Appendix: Flip-angle error inferred from Carr–Purcell and CPMG echoes

Model and data

Treat the electron spins of phosphorus donors in ²⁸Si, on one hyperfine line, as independent spins ½ with static offsets. In the rotating frame, ideal excitation is followed by cycles of duration t, each ending at an echo: precession through φ/2, an instantaneous rotation about x through θ = π + ε, and precession through φ/2. All spins share ε, and φ is uniform modulo 2π. Carr–Purcell (CP) trains start along y and Carr–Purcell–Meiboom–Gill (CPMG) trains along x; echoes are read along the starting axis. Assume a common initial amplitude A and isotropic decay toward zero with time constant T.

The following amplitudes, made for this exercise, are in arbitrary units, with t = 0.1 ms and independent errors of standard deviation s = 5. CP echo n is multiplied by (−1)ⁿ.

n = 8: CP C₈ = 295, CPMG G₈ = 652
n = 24: CP C₂₄ = −92, CPMG G₂₄ = 378

We seek ε and T.

Echo amplitudes

With Pauli matrices σ, one cycle is

exp(−iφσ_z/4) exp(−iθσ_x/2) exp(−iφσ_z/4) = cos(α/2) − i sin(α/2) k·σ,

a rotation through α about the unit vector k, where

cos(α/2) = cos(θ/2) cos(φ/2),
k sin(α/2) = (sin(θ/2), 0, cos(θ/2) sin(φ/2)).

Since k is perpendicular to y, a CP spin contributes cos nα = (−1)ⁿ F(−n, n; ½; cos²(α/2)), with F the hypergeometric function. Averaging termwise with ⟨cos²ᵐ(φ/2)⟩ = (½)ₘ/m!, where (½)ₘ is the rising factorial, gives

Eₙ = (−1)ⁿ⟨cos nα⟩ = F(−n, n; 1; sin²(ε/2)) = [Pₙ + Pₙ₋₁]/2,  (1)

with Legendre polynomials Pₙ evaluated at cos ε. As n → ∞ at fixed nε, term m of the series tends to (−1)ᵐ(nε/2)²ᵐ/(m!)², so Eₙ → J₀(nε), the Bessel function.

A CPMG spin contributes cos nα + k_x²(1 − cos nα). By Fejér's identity the second term is 2cos²(ε/2) times the sum of 1 + 2(cos α + … + cos mα) over m = 0, …, n − 1. By (1), each summand averages to (−1)ᵐPₘ, so the mean echo is

Mₙ = (−1)ⁿEₙ + 2cos²(ε/2) Σₘ₌₀ⁿ⁻¹ (−1)ᵐPₘ.  (2)

Thus M₁ = sin²(θ/2). For 0 < |ε| < π, Eₙ → 0 and the Legendre generating function sums the infinite series to 1/[2cos(ε/2)], so Mₙ → cos(ε/2) = sin(θ/2).

Inversion

The signals are Cₙ = A exp(−nt/T)Eₙ and Gₙ = A exp(−nt/T)Mₙ. Both are even in ε, so its sign is undetermined; take ε > 0. The ratio r = C₈/G₈ = 0.452 eliminates A and T:

ρ(ε) = E₈/M₈ = r.

On the assumed range 0 < ε < 0.4 rad, ρ decreases monotonically, and the root is ε = 0.2009 rad. Then

Γ = 16t/T = ln(G₈/G₂₄) + ln(M₂₄/M₈) = 0.541.

Error propagation

Let primes denote derivatives with respect to ε. To first order in the data errors,

δε = (δC₈ − r δG₈)/(G₈ρ′),
δΓ = [(1 − qr)δG₈ + q δC₈]/G₈ − δG₂₄/G₂₄,

where ρ′ = −4.55 per radian and q = [ln(M₂₄/M₈)]′/ρ′ = 0.0076. Adding independent contributions in quadrature, with δT/T = −δΓ/Γ, gives

s_ε = s√(1 + r²)/(G₈|ρ′|),
s_T = (sT/Γ)√([(1 − qr)² + q²]/G₈² + 1/G₂₄²).

The model's parameters are therefore

|ε| = 0.2009 ± 0.0018 rad, T = 2.96 ± 0.08 ms.

The Bessel shortcut J₀(8ε) = r gives 0.2006 rad, within s_ε of this result. The unused datum C₂₄ lies within s of its prediction G₂₄E₂₄/M₂₄ = -88.9. The flip-angle error has thus driven the CP factor to E₂₄ = −0.234, whereas the CPMG factor starts at 0.9899 and tends to 0.9950.

The flip-angle error ε is varied from 0 to 0.4 rad in the plot, which compares the ratios Eₙ/Mₙ for n = 8 and 24, both independent of A and T, with the data. The n = 8 ratio, closely followed by J₀(8ε), falls monotonically and meets r = 0.452 only at ε = 0.2009 rad. The n = 24 ratio oscillates and could not fix ε by itself, but at the inferred ε it passes close to C₂₄/G₂₄ = −0.24.

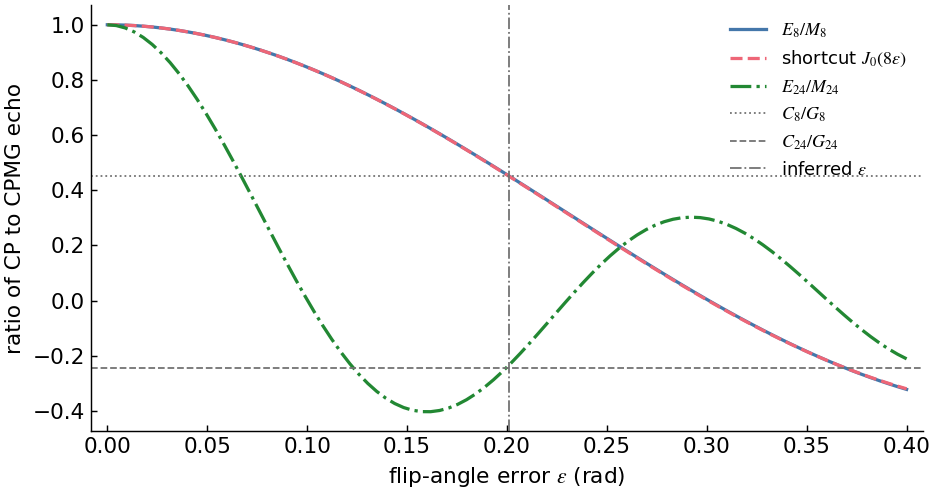

